# Error and optimal level probability of subset simulation

**The premises.** A sense amplifier fails when its response $Y(x)$ to a random mismatch vector $x$ exceeds a limit $b$. One run is one evaluation of $Y$. Thresholds $b_1<b_2<\dots<b_m=b$, fixed in advance, define nested events $F_i=\{Y>b_i\}$, and $F_0$ is the whole sample space. The failure probability is $p=P(F_m)$, with $0<p<1$. The derivation uses these premises:

1. Every level has the same conditional probability $P(F_i\mid F_{i-1})=q$.
2. Level $i$ uses $N$ states, produced by $N_c$ mutually independent Markov chains of length $L=N/N_c$. Each chain starts from the law of $x$ given $F_{i-1}$ and leaves that law invariant.
3. The estimates of different levels are mutually independent.
4. The correlation factor $\gamma$, defined below, is the same at every level and does not depend on $q$. It satisfies $1+\gamma>0$.
5. Each of the $N$ states costs one run, at the first level too. Starting states are neither counted nor charged, so the total is $N_T=mN$.

**"The level probabilities multiply."** Since $F_i\subset F_{i-1}$, we have $P(F_i)=P(F_i\mid F_{i-1})\,P(F_{i-1})$. Applying this $m$ times gives

$$p=\prod_{i=1}^m P(F_i\mid F_{i-1})=q^m,\qquad m=\frac{\ln p}{\ln q}.$$

The estimator is $\hat p=\prod_i\hat P_i$, where $\hat P_i$ is the fraction of the $N$ states at level $i$ that lie in $F_i$. By premise 2 every state has probability $q$ of lying in $F_i$, so $E[\hat P_i]=q$. By premise 3, $E[\hat p]=q^m=p$: the estimator is unbiased.

**"Why equal levels?"** Suppose for a moment that the levels have different probabilities $q_i$ with $\prod_i q_i=p$, at fixed $m$ and $N$. The sum of relative variances derived below is then proportional to $\sum_i(1/q_i-1)$. The inequality between arithmetic and geometric means gives

$$\sum_{i=1}^m\frac1{q_i}\ \ge\ m\Big(\prod_{i=1}^m\frac1{q_i}\Big)^{1/m}=m\,p^{-1/m},$$

with equality when all $q_i$ equal $p^{1/m}$. Premise 1 is therefore the best choice for that sum.

**"Where does $1+\gamma$ come from?"** Let $I_j$ be 1 if state $j$ of a chain lies in $F_i$, and 0 otherwise. Because $I_j^2=I_j$, its variance is $q-q^2=q(1-q)$. Stationarity makes the covariance depend on the lag $k$ alone, so write it as $q(1-q)\rho_k$. Among the ordered pairs of states in one chain, $L$ have lag zero and $2(L-k)$ have lag $k\ge1$. Hence

$$\operatorname{Var}\Big(\sum_{j=1}^L I_j\Big)=q(1-q)\Big[L+2\sum_{k=1}^{L-1}(L-k)\rho_k\Big]=q(1-q)\,L\,(1+\gamma),$$

$$\gamma=2\sum_{k=1}^{L-1}\Big(1-\frac kL\Big)\rho_k .$$

Adding $N_c$ independent chains multiplies this variance by $N_c$. Forming the fraction divides it by $N^2$. With $N_cL=N$,

$$\operatorname{Var}(\hat P_i)=\frac{q(1-q)}{N}(1+\gamma),\qquad v\equiv\frac{\operatorname{Var}(\hat P_i)}{q^2}=\frac{(1-q)(1+\gamma)}{qN}.$$

Independent states have $\rho_k=0$ for $k\ge1$, which gives $\gamma=0$ and the binomial result.

**"The relative variances add."** They add to first order. By independence,

$$\frac{E[\hat p^2]}{p^2}=\prod_{i=1}^m\frac{E[\hat P_i^2]}{q^2}=(1+v)^m,$$

so the squared relative error of $\hat p$ is

$$\delta^2=\frac{\operatorname{Var}(\hat p)}{p^2}=(1+v)^m-1 .$$

For $m\ge1$ and $v\ge0$, the inequalities $1+mv\le(1+v)^m\le e^{mv}$ give

$$mv\ \le\ \delta^2\ \le\ e^{mv}-1 .$$

Since $(e^{mv}-1)/(mv)\to1$ as $mv\to0$, the leading term for small $mv$ is

$$\delta^2\simeq mv=\frac{m(1-q)}{qN}(1+\gamma).$$

**"Fixed total runs" brings in a second factor $m$.** At fixed $N_T$, more levels leave fewer states for each: $N=N_T/m$. Inserting this and $m=\ln p/\ln q$ gives

$$\delta^2\simeq\frac{m^2(1-q)(1+\gamma)}{qN_T}
=\frac{(1+\gamma)(\ln p)^2}{N_T}\;\frac{1-q}{q(\ln q)^2}.$$

The first fraction does not contain $q$. Treating $m$ as a real number for now, the task is to minimise the second fraction.

**"Setting the derivative to zero" leaves two roots.** Put $s=-\ln q>0$. The function to minimise becomes

$$h(s)=\frac{e^s-1}{s^2},\qquad h'(s)=\frac{s\,e^s-2(e^s-1)}{s^3}=\frac{u(s)}{s^3},\qquad u(s)=(s-2)e^s+2 .$$

The condition $u(s)=0$, multiplied by $e^{-s}$, reads $s=2(1-e^{-s})$, or

$$\ln q=-2(1-q).$$

The value $q=1$ satisfies this equation, but it corresponds to $s=0$, outside the domain. To count the other roots, use $u(0)=0$ and $u'(s)=(s-1)e^s$. Thus $u$ falls on $0<s<1$ and rises for $s>1$. It is negative at $s=1$, while $u(2)=2>0$. There is exactly one positive root $s_*$, and it lies between 1 and 2. Since $h'$ is negative before $s_*$ and positive after it, $s_*$ is the global minimum.

**A closed form.** With $t=s-2$, the condition $u=0$ becomes $t\,e^t=-2e^{-2}$. The root $t=-2$ is the excluded $s=0$. The wanted root has $t>-1$ and therefore belongs to the principal branch $W_0$ of the Lambert function:

$$s_*=2+W_0(-2e^{-2}),\qquad q_*=1-\frac{s_*}{2}=-\tfrac12W_0(-2e^{-2}).$$

Numerically, $s_*=$ 1.594 and $q_*=$ 0.2032. Neither depends on $p$, $N_T$ or $\gamma$. Substituting $s_*=2(1-q_*)$ into $h=(1-q)/(q s^2)$ gives the smallest leading-order error:

$$\delta^2_{\min}\simeq\frac{(1+\gamma)(\ln p)^2}{4q_*(1-q_*)\,N_T}.$$

**"What if level one uses independent draws?"** Then $\gamma=0$ at that level, and $m(1+\gamma)$ is replaced by $m(1+\gamma)-\gamma$. With $\lambda=-\ln p$ and $m=\lambda/s$, the function to minimise at fixed $N_T$ is

$$J(s)=(1+\gamma)\lambda^2h(s)-\gamma\lambda\,g(s),\qquad g(s)=\frac{e^s-1}{s}.$$

Here $g'(s)=[(s-1)e^s+1]/s^2$. The bracket vanishes at $s=0$ and has derivative $s\,e^s>0$, so $g'>0$ for $s>0$. For $\gamma>0$, $J$ therefore still decreases at $s_*$ and everywhere below it. If $\lambda>s_*$, the minimum moves to $s>s_*$, which means $q<q_*$. The value $q_*$ thus belongs to premise 4, with the same $\gamma$ at every level.

**"But $m$ is a whole number."** The real-valued optimum is $m_*=\lambda/s_*$. At fixed $p$, $m=\lambda/s$ decreases steadily with $s$, so the leading error falls as $m$ rises to $m_*$ and grows beyond it. If $m_*$ is not whole and exceeds 1, the best whole number is one of its two neighbours. After choosing it, reset the level probability to $q=p^{1/m}$, so that the product of the levels is again $p$.

**Illustration: a sense amplifier with $p=$ 10⁻⁶.** Take a budget of $N_T=$ 18000 runs and a model with an assumed correlation factor $\gamma=$ 2 at every level. The real-valued optimum is $m_*=$ 8.67, so the candidates are $m=8$ and $m=9$. The table adds $m=6$ and $m=10$ for comparison. Its last column is $\delta=\sqrt{(1+v)^m-1}$, without the first-order approximation.

| $m$ | $q=p^{1/m}$ | $N=N_T/m$ | $mv$ | $\delta$ |
|---|---|---|---|---|
| 6 | 0.1000 | 3000 | 0.05400 | 0.2350 |
| 8 | 0.1778 | 2250 | 0.04932 | 0.2245 |
| 9 | 0.2154 | 2000 | 0.04916 | 0.2242 |
| 10 | 0.2512 | 1800 | 0.04968 | 0.2254 |

Nine levels give the smallest error in the table, both to first order and with the full product. The relative standard error is 22.4 percent. Choosing six levels instead multiplies the leading squared error by 1.10.

All three curves have their minimum at the same level probability, $q_*=$ 0.2032, and change little close to it. They show the leading-order $\delta^2$ against $q$ for $\gamma=0$, 1 and 2, with $p=$ 10⁻⁶ and $N_T=$ 18000 held fixed and $m$ treated as a real number. A larger $\gamma$ raises the whole curve without moving its minimum.

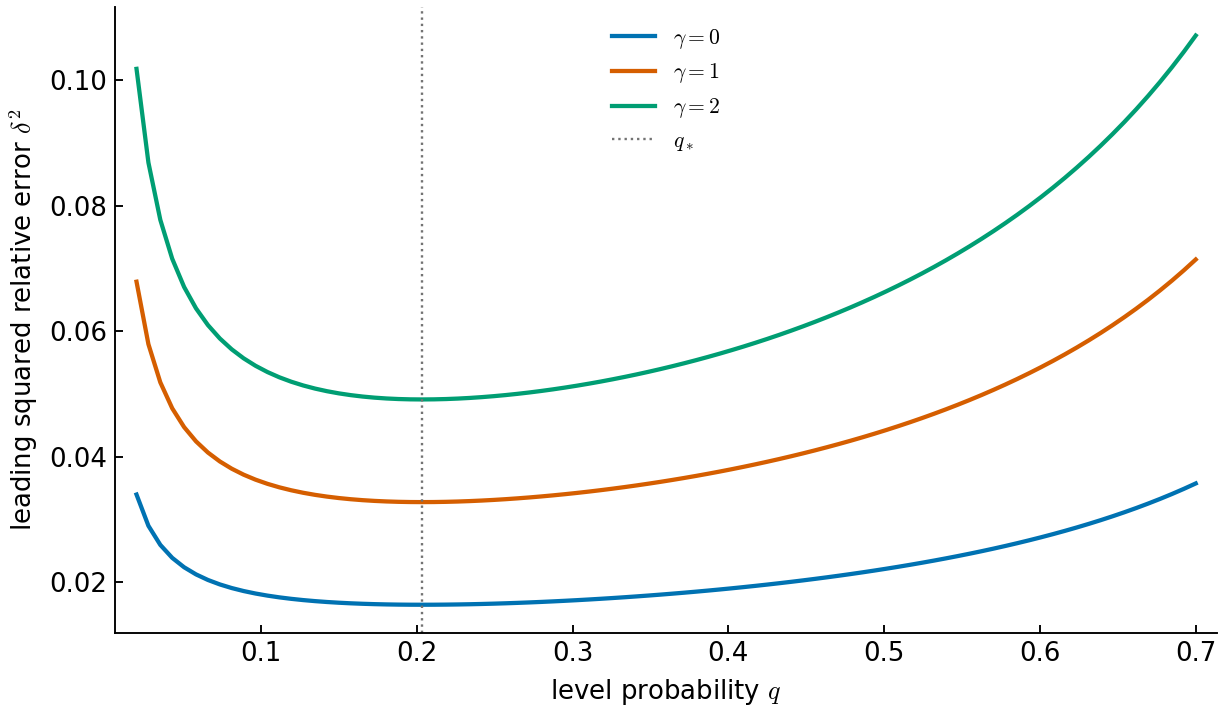

Direct Monte Carlo with $n$ independent runs has squared relative error $(1-p)/(pn)$. Equating this to $\delta^2$ for nine levels gives $n=$ 1.99 × 10⁷, which is 1110 times the budget of the subset simulation in this model.